Dear colleague,

Two charge readings fix the interaction $U$ and temperature $T$ in a model of your GaAs dot. They also decide whether the power series in $U$, which diagrammatic Monte Carlo samples, converges there. The data below are made up for this exercise and rounded. $N$ is the mean electron number, and $\mu$ is the chemical potential of the leads measured from the dot level.

| Reading | $\mu$ (meV) | $N$ |
|---|---|---|
| 1 | 0 | 0.675 |
| 2 | 0.500 | 1.533 |

Each $N$ has an independent standard error $\sigma=$ 0.001; I take $\mu$ as error-free.

**The model**

I assume one spin-degenerate level in equilibrium, with the same $U$ and $T$ for both readings. I send the tunnel width $\Gamma$ to zero, so that $U/\Gamma\to\infty$ at fixed $U/k_BT$. This leaves the Hubbard atom, with grand-canonical Hamiltonian $Un_\uparrow n_\downarrow-\mu(n_\uparrow+n_\downarrow)$. All inferred values belong to this model.

With $u=U/k_BT$, $y=\mu/k_BT$ and $x=e^y$, its four states give

$$Z=1+2x+x^2e^{-u}=(1+2x)(1+e^{a-u}),\qquad a=2y-\ln(1+2x).$$

The double occupancy $D=\langle n_\uparrow n_\downarrow\rangle$ and the charge are

$$D=\frac1{1+e^{u-a}},\qquad N=p+(2-p)D,\qquad p=\frac{2x}{1+2x}.\tag{1}$$

**Inverting the readings**

Subscripts 1 and 2 label the readings. The first has $x=1$, $a=-\ln3$ and $p=2/3$, so (1) gives

$$u=\ln\frac{2-N_1}{3N_1-2}.$$

For the second, $N_2Z=2x+2x^2e^{-u}$ is a quadratic in $x$ with roots of opposite sign. The positive root is

$$x_2=\frac{N_2-1+\sqrt{(N_2-1)^2+N_2(2-N_2)e^{-u}}}{(2-N_2)e^{-u}}.$$

Your data yield $u=$ 3.97 and $y_2=\ln x_2=$ 4.81, from which $k_BT=\mu_2/y_2$ and $U=uk_BT$ follow.

**How the errors carry through**

Differentiating (1) gives

$$\frac{\partial N}{\partial y}=N+2D-N^2\equiv V,\qquad -\frac{\partial N}{\partial u}=(2-N)D\equiv S.$$

To first order, therefore, $\delta u=-\delta N_1/S_1$ and $\delta y_2=(\delta N_2+S_2\,\delta u)/V_2$. Since $\delta T/T=-\delta y_2/y_2$ and $\delta U/U=\delta u/u+\delta T/T$,

$$\begin{aligned}\frac{\delta T}{T}&=\frac{S_2}{y_2V_2}\frac{\delta N_1}{S_1}-\frac{\delta N_2}{y_2V_2},\\ \frac{\delta U}{U}&=\left(\frac{S_2}{y_2V_2}-\frac1u\right)\frac{\delta N_1}{S_1}-\frac{\delta N_2}{y_2V_2}.\end{aligned}\tag{2}$$

Here $S_1=$ 0.00828, $S_2=$ 0.250 and $V_2=$ 0.253. Adding the independent contributions in quadrature gives

$T=$ 1.207 ± 0.030 K and $U=$ 0.4129 ± 0.0023 meV.

Reading 1 dominates both errors. $U$ has the smaller relative error because the two terms in the bracket, 0.206 and 0.252, partly cancel.

**The radius of convergence**

At fixed $\mu$ and $T$, $Z$ vanishes at

$$u=a\pm i\pi(2m+1),\qquad m=0,1,2,\dots\tag{3}$$

By (1), these points are the singularities of $N$: simple poles with residue $-(2-p)\neq0$. The series $N=\sum_nc_nu^n$ thus has radius $\rho=\sqrt{a^2+\pi^2}$.

For reading 2, $\rho=$ 5.17 exceeds $u$, and the series converges. For reading 1, $\rho=$ 3.33 is smaller than $u$, and it diverges. It does so for any $N_1$ between $2/3$ and the charge at $u=\rho$, which is 0.6824. Your reading lies 7.4 standard errors below that bound.

The comparison of $\rho$ with $u$ extends to any $\mu$: the figure shows the radius at the inferred $T=$ 1.207 K, with the inferred $u=$ 3.97 as a horizontal line. The radius falls to its minimum $\pi$ where $a=0$ and lies below $u$ for $\mu$ between −0.096 and 0.33 meV. The series diverges in this window, which contains reading 1 but not reading 2.

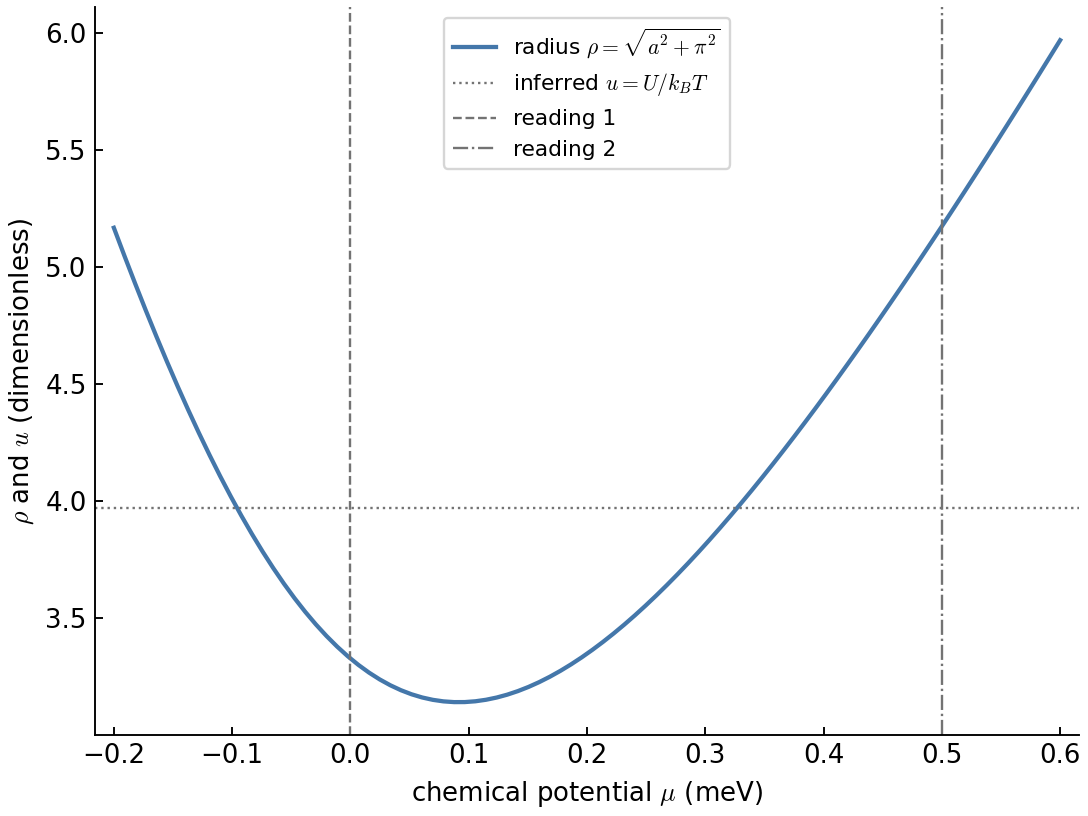

If instead $\mu=U/2$ is maintained during the expansion, $Z=2(1+e^{u/2})$ vanishes at $u=\pm2\pi i(2m+1)$. Then $N=1$ identically, but $D=1/Z$ has poles, the nearest at $U=\pm2\pi ik_BT$. Its radius in $U$ is 0.654 meV.

**Conformal resummation**

Let the poles lie on the two rays $u=a\pm is$, $s\ge b>0$, and put $\rho=\sqrt{a^2+b^2}$. Substitute

$$u=\frac{2w(\rho-aw)}{1-w^2},\qquad w(u)=\frac{u}{\rho+\sqrt{b^2+(u-a)^2}}.\tag{4}$$

On the circle $w=e^{i\theta}$ this gives $u=a+i(\rho-a\cos\theta)/\sin\theta$. Because

$$(\rho-a\cos\theta)^2-b^2\sin^2\theta=(\rho\cos\theta-a)^2,$$

the circle covers each ray twice, running from infinity to the tip and back. A rational map of degree two takes each value twice, so no point inside the circle reaches the rays. The re-expanded series $\sum_nd_nw^n$ therefore has radius one, set by the poles on the circle.

For real $u$, the denominator of $w(u)$ is the length of the path from $0$ to $u$ through $a+ib$, so the triangle inequality gives $|w|<1$. The new series converges for every real positive $U$, with terms bounded by $|w|^n$ times a subexponential factor. Since $u=0$ at $w=0$, each $d_n$ is determined by $c_0,\dots,c_n$.

For $D$ at $\mu=U/2$, set $a=0$ and $b=2\pi$. Then (4) becomes $U=2Rw/(1-w^2)$ with $R=2\pi k_BT$.

For a function analytic off a cut $U\le-R$, the same argument applies to $U=4Rw/(1-w)^2$. This map takes the circle to $-R/\sin^2(\theta/2)$ and the interval $0<w<1$ onto all positive $U$. The poles (3) lie off that cut, so for your charge I use (4) with $b=\pi$.

**Truncation as a further error**

At reading 1, $u/\rho=$ 1.19 whereas $w=$ 0.427. Let $\epsilon_M$ be the sum through order $M$ minus the closed form (1), both at the inferred $u$.

| $M$ | $\epsilon_M$, series in $u$ | $\epsilon_M$, series in $w$ |
|---|---|---|
| 4 | −0.97 | −0.047 |
| 8 | −1.4 | −0.0050 |
| 12 | 2.8 | 1.4 × 10⁻⁵ |
| 16 | 8.1 | 1.1 × 10⁻⁵ |

Fitting a truncated series to reading 1 is equivalent, to first order in $\epsilon_M$, to a data error $\delta N_1=-\epsilon_M$. With the series in $w$ at $M=12$, $|\epsilon_M|$ is below $\sigma$. If you still invert reading 2 in closed form, (2) then gives shifts of 3.3 × 10⁻⁵ meV in $U$ and −4.3 × 10⁻⁴ K in $T$, each smaller in magnitude than its standard error.